Dear colleague,

Your SiON pMOSFET has two hole traps, A and B, near its metal gate. Take as reference a state in which each trap is charged half of the time. How do the mutual influence of the traps and the correlation of their occupancies respond to each of these changes, made one at a time?

1. The gate is brought to half its distance from the traps, and the gate voltage is then reset so that each trap is again charged half of the time.
2. The temperature is raised from 300 K to 400 K.
3. The gate voltage is moved so that charging either trap costs 50 meV more.
4. Trap A is slowed, its capture and emission times growing by a common factor.

**The result to reason from**

Each trap is neutral (0) or holds one hole (1). Both exchange holes with the gate alone, so one temperature and one Fermi level govern them, and I take them to be in equilibrium. Let $G_{ab}$ be the free energy with A in state $a$ and B in state $b$, including the cost of taking holes from the gate. Then $p_{ab}\propto e^{-G_{ab}/kT}$. Define

$$U=G_{11}-G_{10}-G_{01}+G_{00}.$$

For a fixed state of B, let $t_c$ be the total time A spends neutral divided by the number of captures, and $t_e$ the total time A spends charged divided by the number of emissions. Detailed balance makes the two counts equal in a long record. Hence $t_c/t_e$ is the ratio of neutral to charged time: $p_{00}/p_{10}$ with B neutral, and $p_{01}/p_{11}$ with B charged. Charging B therefore shifts $\ln(t_c/t_e)$ of A by

$$s=\ln\frac{p_{01}\,p_{10}}{p_{11}\,p_{00}}=\frac{U}{kT}.$$

Exchanging the roles of A and B leaves this expression unchanged. Charging A thus shifts $\ln(t_c/t_e)$ of B by the same $s$. That is the reciprocity, and it does not require the traps to be alike.

The same ratio fixes the sign of the correlation. Since the four probabilities add up to 1, the covariance of the occupancies is

$$p_{11}-(p_{10}+p_{11})(p_{01}+p_{11})=p_{11}p_{00}-p_{10}p_{01}=p_{10}p_{01}\,(e^{-s}-1).$$

It is negative for repulsion, $U>0$.

**A model for your two traps**

To get sizes, I assume that the traps have equal charging energies $g=G_{10}-G_{00}=G_{01}-G_{00}$ and lie at equal depth $d$ from a flat gate, a lateral distance $r$ apart. One dielectric constant $\varepsilon$ fills the space on the traps' side of the gate, and screening by the channel is left out. The hole on A then meets the hole on B and B's negative image behind the gate surface:

$$U=\frac{e^2}{4\pi\varepsilon_0\varepsilon}\left(\frac1r-\frac1{\sqrt{r^2+4d^2}}\right).$$

In this model the gate voltage moves $g$ equally for both traps and leaves $U$ alone. I also take $g$ and $\varepsilon$ to be independent of temperature.

Write $g=-U/2+\delta$ and $z=\delta/kT$. Up to a common factor, the weights of the states 00, 10, 01 and 11 are $e^{z}$, $e^{s/2}$, $e^{s/2}$ and $e^{-z}$. Each trap is charged for a fraction

$$f=\frac{e^{s/2}+e^{-z}}{2\cosh z+2e^{s/2}}$$

of the time. Dividing the covariance by the variance $f(1-f)$ gives the correlation coefficient

$$\varphi=\frac{1-e^{s}}{1+e^{s}+2e^{s/2}\cosh z}.$$

The reference state has $z=0$, where $f=1/2$ and $\varphi=-\tanh(s/4)$.

**Prediction by reasoning**

*Gate closer.* The image of B moves towards A and cancels more of the repulsion, so $s$ falls and $\varphi$ moves towards zero. For the size, put $t=4d^2/r^2$. Then $U$ is proportional to $1-(1+t)^{-1/2}$, a rising, concave function that vanishes at $t=0$. Halving $d$ divides $t$ by four, so $U$ keeps more than a quarter of its value. Because $\tanh$ is concave for positive arguments, $\varphi$ keeps a larger fraction of its value than $U$ does.

*Hotter.* The repulsion $U$ stays, but it is measured against a larger $kT$. The shift falls by the factor $T_1/T_2$, where $T_1$ is the old and $T_2$ the new temperature. The energy $g=-U/2$ does not move, so both traps stay half filled without a change of gate voltage. By the same concavity, $\varphi$ moves towards zero but keeps a fraction larger than $T_1/T_2$.

*Gate voltage moved.* The shift $s$ does not change, since neither $U$ nor $T$ does. The traps empty, and the growing $\cosh z$ in the denominator moves $\varphi$ towards zero. One part of the denominator stays fixed while the other grows by $\cosh z$, so $\varphi$ keeps a fraction between $1/\cosh z$ and 1. Moving the voltage the other way, to $-\delta$, gives the same $\varphi$, because $\cosh z$ is even.

*Trap A slower.* The common factor cancels in $t_c/t_e$, and the energies $G_{ab}$ are untouched. Neither $s$ nor $\varphi$ changes.

**Prediction by calculation**

For the model I assume $\varepsilon=$ 5, $r=$ 2 nm and $d=$ 1 nm. At 300 K the repulsion is $U=$ 42.2 meV. Charging one trap multiplies $t_c/t_e$ of the other by $e^{s}=$ 5.11. The four changes then give:

| Case | $U$ (meV) | $s$ | $f$ | $\varphi$ |
|---|---|---|---|---|
| Reference | 42.2 | 1.63 | 1/2 | −0.387 |
| 1. Gate at 0.500 nm, voltage reset | 15.2 | 0.588 | 1/2 | −0.146 |
| 2. Temperature 400 K | 42.2 | 1.22 | 1/2 | −0.297 |
| 3. Charging cost raised by 50 meV | 42.2 | 1.63 | 0.208 | −0.186 |
| 4. Trap A slower | 42.2 | 1.63 | 1/2 | −0.387 |

The signs and the bounds agree with the reasoning:

- With the gate closer, $U$ keeps a fraction 0.360 of its value, above 1/4, and $\varphi$ keeps 0.378, which is larger still.
- With heating, $s$ keeps 0.750 and $\varphi$ keeps 0.767.
- With the gate voltage moved, $s$ keeps its full value and $\varphi$ keeps 0.482, above the bound $1/\cosh z=$ 0.283.

In this model the closer gate weakens the correlation most, the moved gate voltage comes second and heating third. The correlation coefficient alone does not tell you whether the repulsion has changed: case 3 weakens $\varphi$ at constant $U$. To separate the two causes, sort the capture and emission times of one trap by the state of the other and compare $s$ before and after. At fixed temperature, a changed $s$ means a changed $U$. An unchanged $s$ with a changed $\varphi$ means that the occupancies have moved.

The correlation coefficient $\varphi$ is plotted against the shift $\delta$ of the charging energy from half filling, with $r=$ 2 nm and $\varepsilon=$ 5 held fixed; $d=$ 1 nm and $T=$ 300 K except where the gate is brought to 0.500 nm or the temperature raised to 400 K. Each curve is most negative at $\delta=0$ and rises symmetrically towards zero on both sides. Away from $\delta=0$ the reference curve passes through the value that the closer gate gives at half filling, so one value of $\varphi$ can stand for either cause.

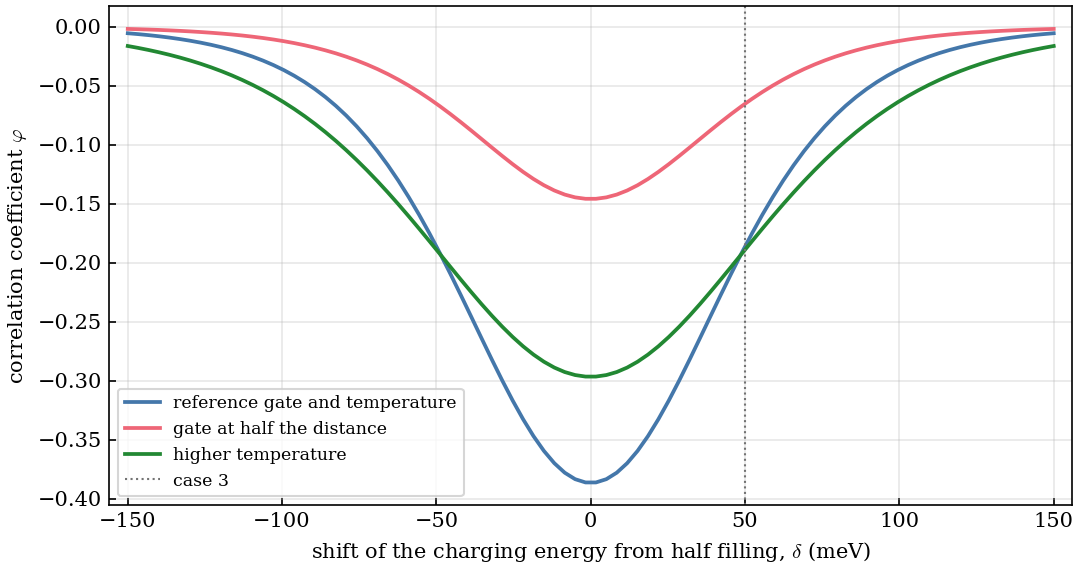

